# Fermi polaron and the normal state of the imbalanced unitary gas

## Premises and conventions

A uniform gas of fermions of mass $m$ is at zero temperature in a volume $V$, which is taken to infinity at fixed densities. The atoms occupy a majority state $\uparrow$ and a minority state $\downarrow$. The chemical potentials $\mu_\uparrow>0$ and $\mu_\downarrow\le\mu_\uparrow$ are measured from the energy of a free atom at rest in the respective state. We write

$$\varepsilon_k=\frac{\hbar^2k^2}{2m},\qquad k_F=(6\pi^2n_\uparrow)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad \eta=\frac{\mu_\downarrow}{\mu_\uparrow}.$$

1. **Interaction.** Unlike atoms interact through a single zero-range channel whose scattering length $a$ satisfies $1/a=0$ (unitarity). Like atoms do not interact.
2. **Trial space.** The state of one $\downarrow$ atom in the $\uparrow$ Fermi sea is sought among states with at most one particle–hole pair (the Chevy ansatz). The lowest such state is called the polaron.
3. **Normal phase.** At fixed $\mu_\uparrow$, polarons form an ideal Fermi gas with the single-polaron dispersion, kept to second order in the wave vector.
4. **Superfluid phase.** The superfluid has equal densities of the two species. Since premise 1 supplies no length, its energy is a constant $\xi$ times that of the ideal gas of the same densities. The value $\xi$ = 0.4 is an assumed parameter of the model.
5. **Equilibrium.** These two phases are the competing states. At given chemical potentials the stable one has the lower grand potential $-PV$, and hence the higher pressure $P$.

## Statement

**Polaron.** Under premises 1 and 2, a polaron of small wave vector $p$ has the energy

$$E(p)=AE_F+\frac{\hbar^2p^2}{2m^*}+O(p^4), \tag{1}$$

measured from the unperturbed Fermi sea, with $A$ = −0.607 and $r\equiv m^*/m$ = 1.17. The weight of the bare atom in the polaron at rest is $Z$ = 0.782. The chemical potential of a single impurity is $\mu_\downarrow=AE_F$.

**Pressures.** With premises 3 and 4, the normal and superfluid pressures are

$$P_N=\frac{1}{15\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\left[\mu_\uparrow^{5/2}+r^{3/2}(\mu_\downarrow-A\mu_\uparrow)^{5/2}\right], \tag{2}$$

$$P_S=\frac{1}{15\pi^2}\left(\frac{m}{\xi\hbar^2}\right)^{3/2}(\mu_\uparrow+\mu_\downarrow)^{5/2}. \tag{3}$$

A term is replaced by zero when the base of its $5/2$ power is negative.

**Transition.** With premise 5, the gas is fully polarized for $\eta\le A$, a partially polarized normal gas for $A<\eta<\eta_c$, and a superfluid for $\eta_c<\eta\le1$. For the assumed $\xi$ the boundary lies close to zero, at $\eta_c$ = −0.017. The transition there is of first order, and the normal phase reaches it with the concentration $x_c=n_\downarrow/n_\uparrow$ = 0.426.

## Proof

### Step 1. The contact interaction

With fermion creation operators $c^\dagger_{\mathbf k\sigma}$, the Hamiltonian is

$$H=\sum_{\mathbf k\sigma}\varepsilon_k\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac gV\sum_{\mathbf k\mathbf k'\mathbf Q}c^\dagger_{\mathbf k\uparrow}c^\dagger_{\mathbf Q-\mathbf k\downarrow}c_{\mathbf Q-\mathbf k'\downarrow}c_{\mathbf k'\uparrow},$$

where $k$ and $k'$ lie below a cutoff $\Lambda$. The two-body Lippmann–Schwinger equation at zero energy relates $g$ to $a$:

$$\frac1g=\frac{m}{4\pi\hbar^2a}-\frac1V\sum_{k<\Lambda}\frac1{2\varepsilon_k}.$$

With $V^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$ and $1/a=0$, this becomes

$$\frac1g=-\frac{m\Lambda}{2\pi^2\hbar^2}. \tag{4}$$

The zero-range limit is $\Lambda\to\infty$, in which $g$ tends to zero from below.

### Step 2. The variational equations

Let $|\mathrm{FS}\rangle$ be the filled majority sea. From here on $\mathbf k$ labels particles, $k_F<k<\Lambda$, and $\mathbf q$ labels holes, $q<k_F$. The trial state of total wave vector $\mathbf p$ is

$$|\psi\rangle=\phi_0\,c^\dagger_{\mathbf p\downarrow}|\mathrm{FS}\rangle+\sum_{\mathbf k\mathbf q}\phi_{\mathbf k\mathbf q}\,c^\dagger_{\mathbf p+\mathbf q-\mathbf k\downarrow}c^\dagger_{\mathbf k\uparrow}c_{\mathbf q\uparrow}|\mathrm{FS}\rangle .$$

Subtract the energy of the sea from $H$, and define

$$\Delta_{\mathbf k\mathbf q}=\varepsilon_{|\mathbf p+\mathbf q-\mathbf k|}+\varepsilon_k-\varepsilon_q-E .$$

Making $\langle\psi|H-E|\psi\rangle$ stationary in the amplitudes gives

$$(E-\varepsilon_p)\,\phi_0=gn_\uparrow\phi_0+\frac gV\sum_{\mathbf k\mathbf q}\phi_{\mathbf k\mathbf q},$$

$$-\Delta_{\mathbf k\mathbf q}\,\phi_{\mathbf k\mathbf q}=\frac gV\Big(\phi_0+\sum_{\mathbf k'}\phi_{\mathbf k'\mathbf q}\Big)+gn_\uparrow\phi_{\mathbf k\mathbf q}-\frac gV\sum_{\mathbf q'}\phi_{\mathbf k\mathbf q'} .$$

In the second equation the bracket describes the creation of the pair and the scattering of its particle. The remaining terms are the mean-field shift and the scattering of the hole, whose minus sign comes from anticommuting the two hole operators.

The sum over $\mathbf q'$ has $n_\uparrow V$ terms, so each of these last two terms is a Hermitian operator of norm $|g|n_\uparrow$. Together they shift an eigenvalue by at most $2|g|n_\uparrow$, which vanishes as $\Lambda\to\infty$ by (4), and we drop them. The sum over $\mathbf k'$ is kept because its range grows with $\Lambda$.

Introduce $\chi_{\mathbf q}=g\big(\phi_0+\sum_{\mathbf k}\phi_{\mathbf k\mathbf q}\big)$. Since $n_\uparrow=V^{-1}\sum_{\mathbf q}1$, the equations become

$$(E-\varepsilon_p)\,\phi_0=\frac1V\sum_{\mathbf q}\chi_{\mathbf q},\qquad \phi_{\mathbf k\mathbf q}=-\frac{\chi_{\mathbf q}}{V\Delta_{\mathbf k\mathbf q}} .$$

Inserting the second into the definition of $\chi_{\mathbf q}$ gives

$$D_{\mathbf q}\,\chi_{\mathbf q}=\phi_0,\qquad D_{\mathbf q}=\frac1g+\frac1V\sum_{\mathbf k}\frac1{\Delta_{\mathbf k\mathbf q}} . \tag{5}$$

For $\phi_0\neq0$ the first then yields the equation for the energy,

$$E=\varepsilon_p+\Sigma(p,E),\qquad \Sigma(p,E)=\frac1V\sum_{\mathbf q}\frac1{D_{\mathbf q}} . \tag{6}$$

Because $\partial\Delta_{\mathbf k\mathbf q}/\partial E=-1$, the norm of the state is

$$\langle\psi|\psi\rangle=|\phi_0|^2\Big(1+\frac1{V^2}\sum_{\mathbf k\mathbf q}\frac1{D_{\mathbf q}^2\Delta_{\mathbf k\mathbf q}^2}\Big)=|\phi_0|^2\Big(1-\frac{\partial\Sigma}{\partial E}\Big).$$

The weight of the bare atom is therefore $Z=(1-\partial\Sigma/\partial E)^{-1}$.

### Step 3. The particle integral in closed form

In steps 3 to 5, wave vectors (including $\Lambda$) are in units of $k_F$ and energies are in units of $E_F$. Put

$$e=\frac{E}{E_F},\qquad \mathbf Q=\mathbf p+\mathbf q,\qquad w=e+q^2,\qquad \kappa^2=\frac{Q^2}4-\frac w2 .$$

The energy denominator is then

$$\frac{\Delta_{\mathbf k\mathbf q}}{E_F}=k^2+|\mathbf Q-\mathbf k|^2-w=2\left(|\mathbf k-\mathbf Q/2|^2+\kappa^2\right).$$

At $p=0$ one has $\kappa^2=-e/2-q^2/4$. We work with $e<-1/2$ and small $p$, so that $\kappa^2>0$ and $Q<2$ for all holes, and we take $\kappa>0$.

Write $D_{\mathbf q}=-k_F^3J/(4\pi^2E_F)$. Equations (4) and (5) give

$$J=\Lambda-\frac1{2\pi}\int_{1<k<\Lambda}\frac{d^3k}{k^2+|\mathbf Q-\mathbf k|^2-w}=\Lambda-\int_1^\Lambda\frac{k}{2Q}\ln\frac{N_+(k)}{N_-(k)}\,dk,$$

where the angles have been integrated and $N_\pm(k)=(k\pm Q/2)^2+\kappa^2$. The last integrand has the antiderivative

$$F(k)=\frac{k^2-w/2}{4Q}\ln\frac{N_+(k)}{N_-(k)}+\frac k2-\frac\kappa2\left[\arctan\frac{k+Q/2}{\kappa}+\arctan\frac{k-Q/2}{\kappa}\right],$$

as differentiation confirms. At large $k$ the logarithm is $2Q/k+O(k^{-3})$, so $F(\Lambda)-\Lambda\to-\pi\kappa/2$. The cutoff cancels and leaves $J=F(1)+\pi\kappa/2$. Using $\pi/2-\arctan x=\arctan(1/x)$ for $x>0$, we obtain

$$J(Q,w)=\frac12+\frac{2-w}{8Q}\,L+\frac\kappa2\,\Theta, \tag{7}$$

$$L=\ln\frac{N_+(1)}{N_-(1)},\qquad \Theta=\arctan\frac{\kappa}{1+Q/2}+\arctan\frac{\kappa}{1-Q/2}.$$

Each term of (7) is positive in the stated range. Differentiation at fixed $Q$, with $\partial\kappa^2/\partial w=-1/2$, gives

$$\frac{\partial J}{\partial w}=-\frac18\left(\frac LQ+\frac\Theta\kappa\right)<0 . \tag{8}$$

The hole sum in (6) is $(k_F^3/2\pi^2)\int_0^1q^2\,dq\,\langle\cdots\rangle$, where the brackets average over the angle between $\mathbf q$ and $\mathbf p$. Equation (6) thus becomes

$$e=p^2-2\int_0^1q^2\left\langle\frac1{J(|\mathbf p+\mathbf q|,\,e+q^2)}\right\rangle dq . \tag{9}$$

### Step 4. The polaron at rest

At $p=0$ the energy $e=A$ satisfies

$$A=-2\int_0^1\frac{q^2\,dq}{J(q,\,A+q^2)} . \tag{10}$$

By (8) the right side decreases as $A$ increases, so there is at most one root below $-1/2$. Numerical quadrature and root finding give $A$ = −0.6066, which lies in that range.

No eigenstate in this range has $\phi_0=0$: since $J>0$, equation (5) would force all $\chi_{\mathbf q}$, and with them all amplitudes, to vanish. The root is therefore the lowest energy in the trial space at $p=0$. By the Rayleigh–Ritz principle, $AE_F$ is an upper bound on the ground-state energy of the impurity.

The expression for $Z$ from step 2, together with (8), gives

$$\frac1Z=1+\frac14\int_0^1\frac{q^2}{J^2}\left(\frac LQ+\frac\Theta\kappa\right)dq,$$

with the integrand taken at $Q=q$ and $w=A+q^2$. The result is $Z$ = 0.782.

### Step 5. The effective mass

Expand $f=1/J$ in $\mathbf p$ about $\mathbf Q=\mathbf q$ at fixed $w$. The angular average may be taken over the direction of $\mathbf p$. It removes the odd orders and gives $\langle p_ip_j\rangle=p^2\delta_{ij}/3$, so

$$\langle f\rangle=f+\frac{p^2}{6}\nabla_Q^2f+O(p^4),\qquad \nabla_Q^2f=\frac1Q\frac{\partial^2(Qf)}{\partial Q^2}.$$

Set $e=A+\delta e$ in (9), subtract (10), and keep the first order in $\delta e$ and $p^2$:

$$\frac{\delta e}{Z}=(1+S)\,p^2,\qquad S=-\frac13\int_0^1q\left[\frac{\partial^2}{\partial Q^2}\frac{Q}{J}\right]_{Q=q,\;w=A+q^2}dq .$$

Quadrature with the closed form (7) gives $S$ = 0.0911. In the present units (1) reads $\delta e=p^2/r$, so

$$r=\frac{m^*}{m}=\frac1{Z(1+S)},$$

which equals 1.17. This proves (1).

### Step 6. The normal pressure

We return to ordinary units. One species of ideal fermions with mass $M$ and chemical potential $\mu>0$ fills the states up to $k_\mu=(2M\mu)^{1/2}/\hbar$. Its pressure is minus the grand potential per volume:

$$P_0(\mu,M)=\frac1{2\pi^2}\int_0^{k_\mu}\left(\mu-\frac{\hbar^2k^2}{2M}\right)k^2\,dk=\frac1{15\pi^2}\left(\frac{2M}{\hbar^2}\right)^{3/2}\mu^{5/2}.$$

Without impurities the majority gas has $E_F=\mu_\uparrow$ and the pressure $P_0(\mu_\uparrow,m)$. Its grand potential is stationary with respect to its particle number. Adding one polaron therefore changes the grand potential by

$$E(p)-\mu_\downarrow=\frac{\hbar^2p^2}{2m^*}-(\mu_\downarrow-A\mu_\uparrow).$$

By premise 3 these changes add, and each polaron state with a negative change is filled once. The polarons thus contribute $P_0(\mu_\downarrow-A\mu_\uparrow,m^*)$ when $\eta>A$ and nothing otherwise. The sum of the two pressures is (2).

The densities follow from $n_\sigma=\partial P_N/\partial\mu_\sigma$. With $n_0=(2m\mu_\uparrow/\hbar^2)^{3/2}/6\pi^2$, the density of the pure majority gas, they are

$$n_\downarrow=n_0\,[r(\eta-A)]^{3/2},\qquad n_\uparrow=n_0-A\,n_\downarrow . \tag{11}$$

At fixed $\mu_\uparrow$, each impurity therefore draws on average $|A|$ additional majority atoms into the gas.

### Step 7. The superfluid pressure

Let $n_s$ be the density of each species and $E_s=\hbar^2(6\pi^2n_s)^{2/3}/2m$. By premise 4 the energy density is $u=\tfrac65\xi n_sE_s$. The pressure is the maximum of $(\mu_\uparrow+\mu_\downarrow)n_s-u$ over $n_s$. For $\eta>-1$ the maximum lies at $\mu_\uparrow+\mu_\downarrow=2\xi E_s$, that is, at

$$n_s=n_0\left(\frac{1+\eta}{2\xi}\right)^{3/2}. \tag{12}$$

There $u=\tfrac35(\mu_\uparrow+\mu_\downarrow)n_s$, so $P_S=\tfrac25(\mu_\uparrow+\mu_\downarrow)n_s$. Substituting (12) gives (3).

### Step 8. The transition

For $\eta\ge A$, the difference $P_S-P_N$ divided by $P_0(\mu_\uparrow,m)$ is

$$G(\eta)=\frac{(1+\eta)^{5/2}}{(2\xi)^{3/2}}-1-r^{3/2}(\eta-A)^{5/2}. \tag{13}$$

By (11) and (12) its slope is

$$G'(\eta)=\frac52\,\frac{n_s-n_\downarrow}{n_0}.$$

The values above satisfy $A>-1$ and $2\xi r<1$. Hence $(1+\eta)/2\xi>r(\eta-A)$, which means $n_s>n_\downarrow$ and $G'>0$. The end values are $G(A)$ = −0.864 and $G(1)$ = 2.76, so $G$ has one zero between them. Solving $G=0$ gives $\eta_c$ = −0.017.

Below $\eta=A$ the normal pressure is independent of $\mu_\downarrow$, while $P_S$ cannot rise as $\mu_\downarrow$ falls. The fully polarized gas is therefore stable there, which completes the sequence of phases.

At $\eta_c$ the derivative $\partial P/\partial\mu_\downarrow$ jumps from $n_\downarrow$ to the larger value $n_s$, so the transition is of first order. Equation (11) gives the concentration on the normal side,

$$x_c=\frac{[r(\eta_c-A)]^{3/2}}{1-A\,[r(\eta_c-A)]^{3/2}},$$

which equals 0.426. A sample with a fixed ratio of atom numbers between $x_c$ and 1 matches neither phase alone and separates into the two.

The pressure of each phase, from (2) and (3) in units of $P_0(\mu_\uparrow,m)$, is plotted against $\eta$ for the assumed $\xi$ = 0.4. The normal pressure is constant in the fully polarized gas and starts to rise at $\eta=A$ = −0.607, where polarons enter. The superfluid curve overtakes it at $\eta_c$ = −0.017, and the difference of the two slopes at the crossing measures the jump in the minority density.

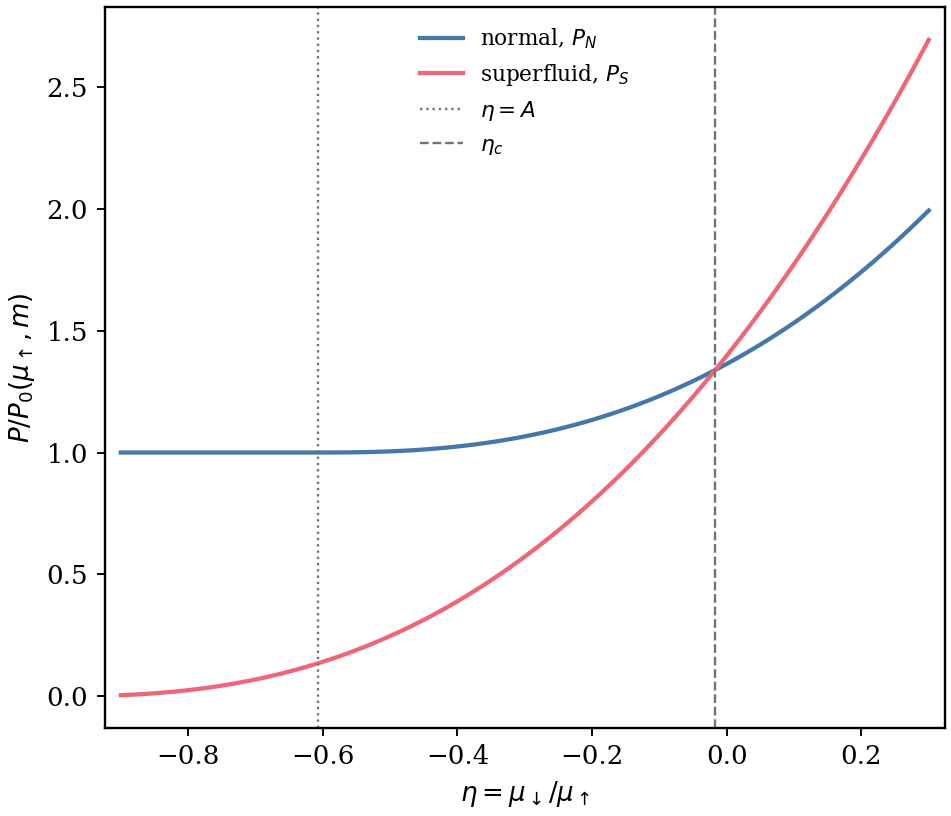

The position of the boundary depends on the assumed $\xi$. Setting $G(0)=0$ shows that $\eta_c$ vanishes at

$$\xi_0=\tfrac12\left[1+r^{3/2}(-A)^{5/2}\right]^{-2/3},$$

which equals 0.407. Implicit differentiation of $G(\eta_c)=0$ gives

$$\frac{d\eta_c}{d\xi}=\frac{3(1+\eta_c)\,n_s}{5\xi\,(n_s-n_\downarrow)},$$

which equals 2.55. Thus $\eta_c$ is close to zero because the assumed $\xi$ is close to $\xi_0$.

## Illustration: ytterbium impurities at an orbital resonance

Consider a model gas of fermionic $^{173}$Yb atoms of mass 173 amu. The majority atoms occupy one electronic orbital state and the impurities another. The orbital resonance between them is assumed to act as a single zero-range channel with $1/a=0$, as in premise 1, and $\xi$ keeps its assumed value. The numbers below are results of this model.

Let the gas be in contact with a reservoir of pure majority atoms of density $n_0$ = 10¹³ cm$^{-3}$. The reservoir has $k_F$ = 8.40 × 10⁶ m$^{-1}$ and fixes $\mu_\uparrow/h$ = 2060 Hz, where $h=2\pi\hbar$.

By (1), a single impurity at rest has the energy $A\mu_\uparrow/h$ = −1250 Hz and the effective mass 203 amu. Impurities enter the gas once $\mu_\downarrow$ exceeds this energy. The normal phase persists up to $\mu_\downarrow/h=\eta_c\mu_\uparrow/h$ = −35 Hz, where (2) and (3) both give the pressure 7.31 × 10⁻¹² Pa. Equations (11) and (12) give the coexisting densities:

| Phase | Majority density (cm$^{-3}$) | Minority density (cm$^{-3}$) |
|---|---|---|
| Normal | 1.35 × 10¹³ | 5.74 × 10¹² |
| Superfluid | 1.36 × 10¹³ | 1.36 × 10¹³ |

On passing from the normal phase to the superfluid, the majority density changes by the factor 1.01 and the minority density by the factor 2.37. The density jump of the model therefore lies mainly in the minority component.